# Fock's shell sum rule for the Coulomb momentum density

## 1. Premises and conventions

I want a closed form for the sum of $|\phi_{nlm}(\mathbf p)|^2$ over all states of one Coulomb shell, and from it the momentum density and the Compton profile of an electron spread evenly over that shell. I will map momentum space onto the unit sphere $S^3$ in four dimensions, where a shell becomes a space of spherical harmonics and the sum becomes an addition theorem.

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in Bohr radii $a_0$, energies in hartrees and momenta in $\hbar/a_0$. The results hold under three premises.

**P1.** One electron moves nonrelativistically in the field of a fixed point nucleus of charge $Z>0$. There is no external field and no spin-dependent interaction, so

$$H=-\tfrac12\nabla^2-\frac Zr .$$

**P2.** A bound state is an eigenfunction of $H$ with negative energy, finite norm and finite kinetic energy. I write its energy as $E=-p_0^2/2$ with $p_0>0$. The allowed values of $p_0$ are still to be found.

**P3.** A shell is the space of all bound states of one energy. I call it statistically populated when the density operator is the projector onto the shell divided by the dimension of the shell.

I count orbital states throughout. Including spin would double both the shell sum and the number of states, and would leave the density per electron unchanged.

My Fourier convention is

$$\phi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\,\psi(\mathbf r)\,d^3r .$$

By Plancherel's theorem $\phi$ and $\psi$ have the same norm, so $|\phi|^2$ is the probability density in momentum space for a normalised state.

## 2. The Schrödinger equation in momentum space

The kinetic energy becomes multiplication by $p^2/2$. For the potential I need the transform of $1/r$, which I define with a convergence factor $e^{-\eta r}$, $\eta>0$. Doing the angular integral first,

$$\int e^{-i\boldsymbol\kappa\cdot\mathbf r}\,\frac{e^{-\eta r}}{r}\,d^3r=\frac{4\pi}{\kappa}\int_0^\infty e^{-\eta r}\sin\kappa r\,dr=\frac{4\pi}{\kappa^2+\eta^2},$$

which tends to $4\pi/\kappa^2$ as $\eta\to0$. By the convolution theorem, the transform of $\psi/r$ is $(2\pi)^{-3}$ times the convolution of $4\pi/\kappa^2$ with $\phi$. The equation $H\psi=E\psi$ therefore reads

$$\left(\frac{p^2}{2}-E\right)\phi(\mathbf p)=\frac{Z}{2\pi^2}\int\frac{\phi(\mathbf p')}{|\mathbf p-\mathbf p'|^2}\,d^3p' .$$

I insert $E=-p_0^2/2$ and multiply by 2:

$$(p^2+p_0^2)\,\phi(\mathbf p)=\frac{Z}{\pi^2}\int\frac{\phi(\mathbf p')}{|\mathbf p-\mathbf p'|^2}\,d^3p' . \tag{1}$$

## 3. Projection onto the three-sphere

The factor $p^2+p_0^2$ on the left of (1) can be absorbed by a stereographic projection whose scale is $p_0$. I define

$$\lambda(p)=\frac{2p_0}{p^2+p_0^2},\qquad u=(\lambda\mathbf p,\;\lambda p_0-1), \tag{2}$$

so that $u$ is a vector with four components, the last being $u_4=(p_0^2-p^2)/(p_0^2+p^2)$.

For two momenta, with primes marking the quantities that belong to $\mathbf p'$, the scalar product is

$$u\cdot u'=\lambda\lambda'(\mathbf p\cdot\mathbf p'+p_0^2)-p_0(\lambda+\lambda')+1 .$$

The definition of $\lambda$ gives

$$p_0(\lambda+\lambda')=\lambda\lambda'\,p_0\left(\frac1\lambda+\frac1{\lambda'}\right)=\tfrac12\lambda\lambda'\,(p^2+p'^2+2p_0^2),$$

and hence $u\cdot u'=1-\tfrac12\lambda\lambda'|\mathbf p-\mathbf p'|^2$. Setting $\mathbf p'=\mathbf p$ shows that $u$ is a unit vector. Since $|u-u'|^2=2-2u\cdot u'$ for unit vectors, I obtain the chord relation

$$|u-u'|^2=\lambda\lambda'\,|\mathbf p-\mathbf p'|^2 . \tag{3}$$

In angles, the map is

$$u=(\sin\chi\,\hat{\mathbf p},\;\cos\chi),\qquad \tan\frac\chi2=\frac{p}{p_0}.$$

The origin of momentum space goes to the pole $\chi=0$, the sphere $p=p_0$ goes to the equator, and $p\to\infty$ approaches the pole $\chi=\pi$. The map is one-to-one onto $S^3$ with that last point removed.

For neighbouring points (3) says $|du|=\lambda\,|d\mathbf p|$, whatever the direction of $d\mathbf p$. Volumes therefore scale with $\lambda^3$:

$$d\Omega=\sin^2\chi\,d\chi\,d^2\hat p=\lambda^3\,d^3p,\qquad \int d\Omega=2\pi^2 . \tag{4}$$

I now introduce a function $\Phi$ on the sphere by

$$\phi(\mathbf p)=\sqrt{p_0}\,\lambda^2\,\Phi(u)=\frac{4p_0^{5/2}}{(p^2+p_0^2)^2}\,\Phi(u). \tag{5}$$

Because $p^2+p_0^2=2p_0/\lambda$, the left side of (1) is $2p_0^{3/2}\lambda\,\Phi(u)$. Under the integral on the right, (5) supplies $\lambda'^2$, (3) supplies $\lambda\lambda'$ and (4) supplies $\lambda'^{-3}$. The powers of $\lambda'$ cancel, and a factor $\sqrt{p_0}\,\lambda$ is common to both sides. Dividing it out leaves Fock's equation,

$$\Phi(u)=\frac{Z}{2\pi^2p_0}\int\frac{\Phi(u')}{|u-u'|^2}\,d\Omega' . \tag{6}$$

The kernel is a function of the distance between $u$ and $u'$, so every rotation of four-dimensional space carries a solution into a solution with the same $p_0$. This is the hidden $SO(4)$ symmetry of the bound states.

To know in which function space to solve (6), I combine (4) and (5):

$$\int|\Phi|^2\,d\Omega=\int\frac{p^2+p_0^2}{2p_0^2}\,|\phi|^2\,d^3p . \tag{7}$$

The right side is finite precisely when the norm and the kinetic energy are both finite. The bound states of P2 thus correspond one-to-one to the square-integrable solutions of (6).

## 4. The kernel acting on spherical harmonics

Let $\mathcal H_k$ be the space of homogeneous harmonic polynomials of degree $k$ in four variables, restricted to $S^3$. I use the standard theorem on spherical harmonics: the spaces $\mathcal H_k$, $k=0,1,2,\dots$, are mutually orthogonal and together span $L^2(S^3)$, and the Laplacian maps the homogeneous polynomials of degree $k$ onto those of degree $k-2$. There are $\binom{k+3}{3}$ monomials of degree $k$ in four variables, so the null space of that map has dimension

$$\dim\mathcal H_k=\binom{k+3}{3}-\binom{k+1}{3}=(k+1)^2 . \tag{8}$$

I find the action of the kernel by solving a potential problem in four dimensions. Write a point as $\xi=su$, with radius $s$ and direction $u$. The Laplacian is

$$\nabla_\xi^2=\frac1{s^3}\,\partial_s\,s^3\,\partial_s+\frac{1}{s^2}\,\Delta_S ,$$

where $\Delta_S$ acts on the direction. For $\mathcal Y\in\mathcal H_k$ and any power $a$,

$$\nabla_\xi^2\,(s^a\mathcal Y)=s^{a-2}\,[\,a(a+2)+\Delta_S\,]\,\mathcal Y .$$

This vanishes for $a=k$ by the definition of $\mathcal H_k$, so $\Delta_S\mathcal Y=-k(k+2)\mathcal Y$. The product $a(a+2)$ has the same value at $a=-k-2$, so $s^{-k-2}\mathcal Y$ is harmonic too, away from the origin.

I join the two solutions on the unit sphere:

$$V(\xi)=\begin{cases}s^k\,\mathcal Y(u),& s\le1,\\ s^{-k-2}\,\mathcal Y(u),& s\ge1.\end{cases}$$

The function $V$ is continuous and tends to zero at infinity. Its radial derivative jumps at $s=1$ by $-(k+2)-k=-2(k+1)$, which means

$$-\nabla_\xi^2V=2(k+1)\,\mathcal Y(u)\,\delta(s-1).$$

The function $1/s^2$ is harmonic for $s>0$, and the outward flux of its gradient through any sphere about the origin is $(-2/s^3)(2\pi^2s^3)=-4\pi^2$. The Green function of $-\nabla_\xi^2$ is therefore $1/(4\pi^2|\xi-\xi'|^2)$. The potential that this Green function assigns to the surface source differs from $V$ by a function that is harmonic everywhere and vanishes at infinity. By Liouville's theorem the difference is zero. Inside the sphere this gives

$$\int\frac{\mathcal Y(u')}{|su-u'|^2}\,d\Omega'=\frac{2\pi^2}{k+1}\,s^k\,\mathcal Y(u),\qquad 0\le s<1 . \tag{9}$$

I still need the limit $s\to1$. Let $\gamma$ be the angle between $u$ and $u'$. Then $|u-u'|^2=4\sin^2(\gamma/2)$, and the measure for a function of $\gamma$ is $4\pi\sin^2\gamma\,d\gamma$, so

$$\int\frac{d\Omega'}{|u-u'|^2}=4\pi\int_0^\pi\cos^2\frac\gamma2\,d\gamma=2\pi^2 .$$

The singularity is integrable. Moreover $|su-u'|^2=(1-s)^2+s|u-u'|^2\ge s|u-u'|^2$, so dominated convergence extends (9) to $s=1$. Every element of $\mathcal H_k$ is thus an eigenfunction of the kernel in (6), with eigenvalue $2\pi^2/(k+1)$.

## 5. The shells and their normalisation

The kernel is positive and symmetric, and its integral over one argument is the constant $2\pi^2$. By Schur's test it is a bounded operator on $L^2(S^3)$, and I may apply it term by term to an expansion $\Phi=\sum_k\Phi_k$ with $\Phi_k\in\mathcal H_k$. Equation (6) becomes

$$\left[1-\frac{Z}{p_0(k+1)}\right]\Phi_k=0\qquad\text{for each }k .$$

For a given $p_0$ the bracket vanishes for at most one $k$. A nonzero solution exists precisely when it does vanish, and with $n=k+1$ this gives

$$p_0=\frac Zn,\qquad E_n=-\frac{Z^2}{2n^2},\qquad n=1,2,3,\dots \tag{10}$$

Since the harmonics are complete, no bound state has been missed. Shell $n$ is the image of $\mathcal H_{n-1}$ under (5), and by (8) its dimension is $n^2$. All states of one shell share the same $p_0$ and therefore the same projection.

The sum rule needs states that are orthonormal in momentum space, while the addition theorem will need functions that are orthonormal on the sphere. I have to show that these two conditions agree. Take an orthonormal basis $\mathcal Y_a$ of $\mathcal H_{n-1}$, and let $\phi_a$ be the corresponding functions (5). Using (4) and $p_0\lambda=1+u_4$ from (2),

$$\int\phi_a^*\,\phi_b\,d^3p=\int(1+u_4)\,\mathcal Y_a^*\,\mathcal Y_b\,d\Omega . \tag{11}$$

Under $u\to-u$ each harmonic is multiplied by $(-1)^{n-1}$. The product $\mathcal Y_a^*\mathcal Y_b$ is even and $u_4$ is odd, so the term in $u_4$ integrates to zero and the right side is $\delta_{ab}$. With the constant chosen in (5), the map from $\mathcal H_{n-1}$ to the shell is unitary.

For a normalised state of the shell the left side of (7) is then 1. It follows that $\langle p^2\rangle=p_0^2$ in every such state, so $p_0$ is the root-mean-square momentum.

## 6. The addition theorem

Equation (9) also yields the addition theorem. Let $\mathcal Y_{ka}$, $a=1,\dots,(k+1)^2$, be an orthonormal basis of $\mathcal H_k$. The complex conjugates of these functions, for all $k$, form an orthonormal basis of $L^2(S^3)$.

I fix $u$ and $s<1$, and expand $1/|su-u'|^2$ as a function of $u'$ in that conjugate basis. The coefficient of $\mathcal Y_{ka}^*(u')$ is the integral in (9), so

$$\frac1{|su-u'|^2}=\sum_{k=0}^\infty\frac{2\pi^2}{k+1}\,s^k\sum_a\mathcal Y_{ka}(u)\,\mathcal Y_{ka}^*(u') .$$

I get a second expansion of the same function by factorising $|su-u'|^2=1-2s\cos\gamma+s^2=(1-se^{i\gamma})(1-se^{-i\gamma})$. Partial fractions and two geometric series give

$$\frac1{|su-u'|^2}=\frac1{2i\sin\gamma}\left[\frac{e^{i\gamma}}{1-se^{i\gamma}}-\frac{e^{-i\gamma}}{1-se^{-i\gamma}}\right]=\sum_{k=0}^\infty s^k\,\frac{\sin(k+1)\gamma}{\sin\gamma}.$$

Both expressions are power series in $s$ that converge in $L^2(S^3)$ for $s<1$, so their coefficients agree. The coefficients are continuous in $u'$, so they agree at every point. For $k=n-1$,

$$\sum_{a=1}^{n^2}\mathcal Y_a(u)\,\mathcal Y_a^*(u')=\frac{n}{2\pi^2}\,\frac{\sin n\gamma}{\sin\gamma}. \tag{12}$$

As $u'\to u$ the ratio of sines tends to $n$, and

$$\sum_{a=1}^{n^2}|\mathcal Y_a(u)|^2=\frac{n^2}{2\pi^2}. \tag{13}$$

The sum is constant on the sphere. Multiplying it by the volume $2\pi^2$ returns $n^2$, in agreement with the count of polynomials in (8).

## 7. The sum rule

By (5), each $|\phi_a|^2$ is $|\mathcal Y_a|^2$ times $16p_0^5/(p^2+p_0^2)^4$. This factor is the same for all states of the shell and comes out of the sum. Equation (13) then gives

$$\boxed{\;S_n(p)\equiv\sum_{a=1}^{n^2}|\phi_a(\mathbf p)|^2=\frac{8n^2p_0^5}{\pi^2\,(p^2+p_0^2)^4},\qquad p_0=\frac Zn\;} \tag{14}$$

I made no particular choice of basis, so (14) holds for any orthonormal basis of the shell. In the angular-momentum basis its left side is $\sum_{l,m}|\phi_{nlm}(\mathbf p)|^2$.

Under P3 each of the $n^2$ states has weight $1/n^2$, and the momentum density per electron is

$$\rho_n(p)=\frac{S_n(p)}{n^2}=\frac{8p_0^5}{\pi^2\,(p^2+p_0^2)^4}. \tag{15}$$

This density is isotropic, has no zeros and decreases monotonically with $p$. The numbers $n$ and $Z$ enter through $p_0$ alone. The statistically populated shell $n$ of charge $Z$ therefore has the same momentum density as the ground state of charge $Z/n$.

## 8. How the subshells share the sum

To identify the terms labelled by $l$ and $m$, I construct that basis. A rotation of $\mathbf p$ turns the first three components of $u$ and leaves $u_4$ and $\lambda$ unchanged, so angular momentum acts on $\hat{\mathbf p}$ in the same way before and after the projection. In the angles of section 3,

$$\Delta_S=\frac1{\sin^2\chi}\left[\partial_\chi\sin^2\chi\;\partial_\chi-\hat L^2\right].$$

I try $\sin^l\chi\;C(x)\,Y_{lm}(\hat{\mathbf p})$, with $x=\cos\chi$ and $Y_{lm}$ the ordinary spherical harmonics normalised to 1. Requiring the eigenvalue $-k(k+2)=1-n^2$ gives

$$(1-x^2)\,C''-(2l+3)\,x\,C'+[\,n^2-(l+1)^2\,]\,C=0 .$$

This is Gegenbauer's equation. For $0\le l\le n-1$ it has the polynomial solution $C^{(l+1)}_{n-l-1}(x)$. The trial function is then a polynomial in $u$ with the eigenvalue of $\mathcal H_{n-1}$, so it lies in that space. The Gegenbauer normalisation integral fixes the constant:

$$\mathcal Y_{nlm}=N_{nl}\sin^l\chi\;C^{(l+1)}_{n-l-1}(x)\,Y_{lm}(\hat{\mathbf p}),\qquad N_{nl}^2=\frac{2^{2l+1}\,n\,(l!)^2\,(n-l-1)!}{\pi\,(n+l)!}. \tag{16}$$

These functions are orthogonal through their factors $Y_{lm}$. Their number is $\sum_{l=0}^{n-1}(2l+1)=n^2$, so they form a basis, and (5) turns them into the $\phi_{nlm}$.

I define $w_l=\sum_m|\phi_{nlm}|^2/S_n$, the fraction of the shell density at a given momentum that comes from subshell $l$. The sum over $m$ follows from $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$. For the polynomial I use the derivative relation

$$C^{(l+1)}_{n-l-1}(x)=\frac{T_n^{(l+1)}(x)}{2^l\,l!\,n},$$

where $T_n^{(l+1)}$ is the derivative of order $l+1$ of the Chebyshev polynomial $T_n(\cos\chi)=\cos n\chi$. Dividing $\sum_m|\mathcal Y_{nlm}|^2$ by $n^2/2\pi^2$ gives

$$w_l=\frac{(2l+1)\,(n-l-1)!}{n^3\,(n+l)!}\,(1-x^2)^l\left[T_n^{(l+1)}(x)\right]^2,\qquad x=\frac{p_0^2-p^2}{p_0^2+p^2}. \tag{17}$$

The sum rule is equivalent to the polynomial identity $\sum_{l=0}^{n-1}w_l=1$. For $n=2$ I can check it by hand: $T_2=2x^2-1$ gives $w_0=x^2$ and $w_1=1-x^2$. At $p=p_0$, where the $2s$ function has its node, the $2p$ states supply the whole density.

Each $w_l$ is even in $x$, because every derivative of $T_n$ has a definite parity. The replacement $p\to p_0^2/p$ reverses the sign of $x$, so the fractions are the same at $p$ and at $p_0^2/p$.

## 9. The classical microcanonical density

I now compare (15) with a classical ensemble whose phase-space density is proportional to $\delta(H-E)$, with $H=p^2/2-Z/r$ and $E=-p_0^2/2$. Its momentum distribution is the integral of this delta function over position.

At fixed $p$ the argument vanishes at the radius $r_p=2Z/(p^2+p_0^2)$, where its derivative with respect to $r$ is $Z/r_p^2$. Hence

$$\int\delta(H-E)\,d^3r=4\pi r_p^2\,\frac{r_p^2}{Z}=\frac{64\pi Z^3}{(p^2+p_0^2)^4}. \tag{18}$$

To normalise this I substitute $p=p_0\tan\theta$:

$$\int\frac{d^3p}{(p^2+p_0^2)^4}=\frac{4\pi}{p_0^5}\int_0^{\pi/2}\sin^2\theta\,\cos^4\theta\,d\theta=\frac{\pi^2}{8p_0^5}.$$

The normalised classical distribution is therefore

$$\rho_{\rm cl}(p)=\frac{8p_0^5}{\pi^2\,(p^2+p_0^2)^4}.$$

At $E=E_n$ this is the function (15). I took no limit of large $n$, so the two momentum densities coincide for every shell, including $n=1$. The same integral confirms that $\rho_n$ is normalised to 1.

The absolute weight agrees as well. Treating $n$ as continuous in (10) gives $dE_n/dn=Z^2/n^3$. If I assign one state to each phase-space volume $(2\pi)^3$ and give the shell this energy width, (18) yields

$$\frac{dE_n}{dn}\int\frac{\delta(H-E_n)}{(2\pi)^3}\,d^3r=\frac{8Z^5}{\pi^2n^3\,(p^2+p_0^2)^4}=S_n(p),$$

where the last step uses $Z^5/n^3=n^2p_0^5$.

## 10. Moments and the Compton profile

With $y=p/p_0$, the probability of a momentum magnitude in the interval $dy$ is

$$4\pi p^2\rho_n\,dp=\frac{32}{\pi}\,\frac{y^2\,dy}{(1+y^2)^4}.$$

Its logarithmic derivative, $2/y-8y/(1+y^2)$, vanishes at $y^2=1/3$. The most probable magnitude is thus $p_0/\sqrt3$.

Substituting $t=y^2$ turns the moments into Euler beta integrals:

$$\langle p^\nu\rangle=\frac{16}{\pi}\,B\!\left(\frac{3+\nu}{2},\frac{5-\nu}{2}\right)p_0^\nu,\qquad -3<\nu<5 . \tag{19}$$

The lower bound on $\nu$ comes from convergence at the origin and the upper bound from convergence at infinity. In particular,

$$\langle p^{-1}\rangle=\frac{16}{3\pi p_0},\qquad\langle p\rangle=\frac{8p_0}{3\pi},\qquad\langle p^2\rangle=p_0^2,\qquad\langle p^4\rangle=5p_0^4 .$$

The second moment agrees with the value that section 5 gave for each state separately.

For the cumulative probability I return to the sphere. Equations (4), (5) and (13) give $\rho_n\,d^3p=(1+\cos\chi)\,d\Omega/2\pi^2$. Integrating over directions and over polar angles up to $\chi=2\arctan(p/p_0)$, I find the probability of a magnitude below $p$:

$$P(p)=\frac2\pi\int_0^\chi(1+\cos\chi')\sin^2\chi'\,d\chi'=\frac1\pi\left(\chi-\sin\chi\cos\chi+\frac23\sin^3\chi\right). \tag{20}$$

I define the Compton profile per electron as the probability density of one Cartesian component $q$ of the momentum:

$$J(q)=\int\rho_n(p)\,\delta(p_z-q)\,d^3p,\qquad\int_{-\infty}^{\infty}J(q)\,dq=1 .$$

Since $\rho_n$ is isotropic, the choice of axis does not matter. In the plane $p_z=q$ I use polar coordinates with radius $p_\perp$. There $p^2=q^2+p_\perp^2$, so $p_\perp dp_\perp=p\,dp$, and

$$J(q)=2\pi\int_{|q|}^\infty p\,\rho_n(p)\,dp=\frac{16p_0^5}{\pi}\left[-\frac{1}{6\,(p^2+p_0^2)^3}\right]_{p=|q|}^{\infty}.$$

The result is

$$\boxed{\;J(q)=\frac{8p_0^5}{3\pi\,(q^2+p_0^2)^3}\;} \tag{21}$$

Its peak is $J(0)=8/(3\pi p_0)$. The integral for $J$ at $q=0$ is also $\tfrac12\langle p^{-1}\rangle$, and (19) gives the same value for that. The profile falls to half its peak where $(1+q^2/p_0^2)^3=2$, so its full width at half maximum is

$$\Delta q=2p_0\sqrt{2^{1/3}-1}. \tag{22}$$

The peak grows as $n/Z$ and the width shrinks as $Z/n$, while the area stays equal to 1.

## 11. The statistically populated n = 10 shell of hydrogen

I take $Z=$ 1 and $n=$ 10, with the nucleus fixed as in P1. The shell holds 100 orbital states of equal weight, and (10) gives a binding energy of 0.136 eV. The momentum scale is $p_0=$ 0.100 atomic units, or 1.99 × 10⁻²⁵ kg m/s.

First I evaluate the ten fractions (17), each from its own polynomial, at three momenta.

| $l$ | $w_l$ at $p=p_0/3$ | $w_l$ at $p=p_0/2$ | $w_l$ at $p=p_0$ |
|---|---|---|---|
| 0 | 0.00064 | 0.00036 | 0 |
| 1 | 0.07893 | 0.04733 | 0.03030 |
| 2 | 0.04215 | 0.00047 | 0 |
| 3 | 0.07345 | 0.10976 | 0.07459 |
| 4 | 0.35956 | 0.06018 | 0 |
| 5 | 0.31252 | 0.05205 | 0.13128 |
| 6 | 0.11158 | 0.33055 | 0 |
| 7 | 0.01948 | 0.29671 | 0.22465 |
| 8 | 0.00165 | 0.09288 | 0 |
| 9 | 0.00005 | 0.00971 | 0.53917 |
| Sum | 1.00000 | 1.00000 | 1.00000 |

The shares change from column to column, and each column adds up to 1, as (14) requires. The zeros at $p=p_0$ arise because $x=0$ there and the odd-order derivatives of the even polynomial $T_{10}$ vanish at that point. At this momentum the subshell $l=9$ supplies more than half of the density, although it holds less than a fifth of the states.

I compare the partial sums over subshells with the whole shell $n=$ 10 by plotting the probability per unit $y=p/p_0$, which is $4\pi p_0p^2\rho_n$, together with the parts of it that (17) assigns to the subshells up to $l=2$, 4, 6 and 8. The sums over the lowest subshells oscillate, whereas the whole shell gives a smooth curve with a single maximum at $y=1/\sqrt3$. The gap between the two highest curves is the contribution of $l=9$, whose share is largest at $p=p_0$.

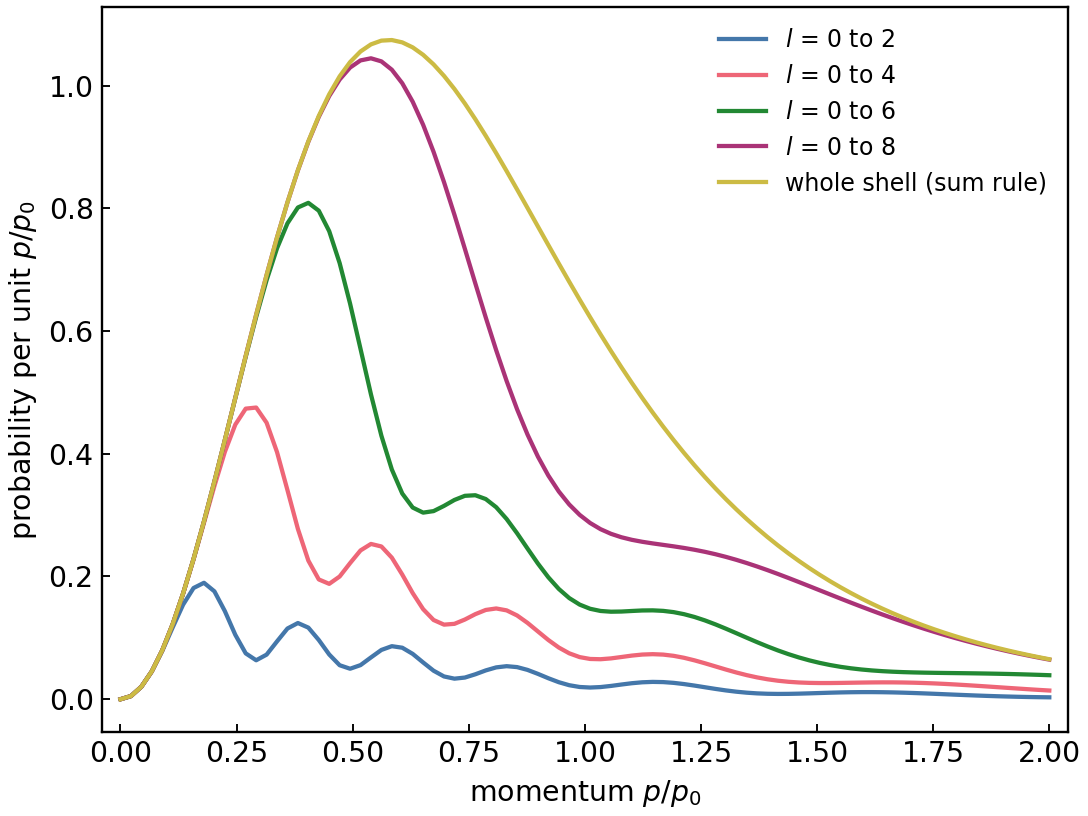

I check one entry without using the sphere. The normalised radial function in position space is

$$R_{nl}(r)=\left[\frac{(2p_0)^3\,(n-l-1)!}{2n\,(n+l)!}\right]^{1/2}e^{-p_0r}\,(2p_0r)^l\,L_{n-l-1}^{(2l+1)}(2p_0r),$$

with the Laguerre convention $L_j^{(\alpha)}(0)=\binom{j+\alpha}{j}$. The partial-wave expansion of the plane wave, with spherical Bessel functions $j_l$, gives

$$\sum_m|\phi_{nlm}(\mathbf p)|^2=\frac{2l+1}{2\pi^2}\left[\int_0^\infty r^2\,j_l(pr)\,R_{nl}(r)\,dr\right]^2 .$$

For $l=3$ and $p=p_0/2$, numerical quadrature of this expression gives 3644.27 atomic units. The product $w_3S_{10}$ from (14) and (17) is 3644.27 atomic units.

Next I evaluate the density (15), the cumulative probability (20) and the profile (21), the last at $q=p$.

| $p/p_0$ | $\rho_{10}$ in $(a_0/\hbar)^3$ | $P$ | $J$ in $a_0/\hbar$ |
|---|---|---|---|
| 0 | 811 | 0 | 8.49 |
| 1/2 | 332 | 0.251 | 4.35 |
| 1 | 50.7 | 0.712 | 1.06 |
| 2 | 1.30 | 0.966 | 0.0679 |

The most probable momentum magnitude is 0.0577 atomic units and the mean is 0.0849 atomic units. By (22), the Compton profile of the shell has a full width at half maximum of 0.102 atomic units, or 2.03 × 10⁻²⁵ kg m/s. Its peak of 8.49 atomic units is ten times the value 0.849 that (21) gives for the hydrogen ground state.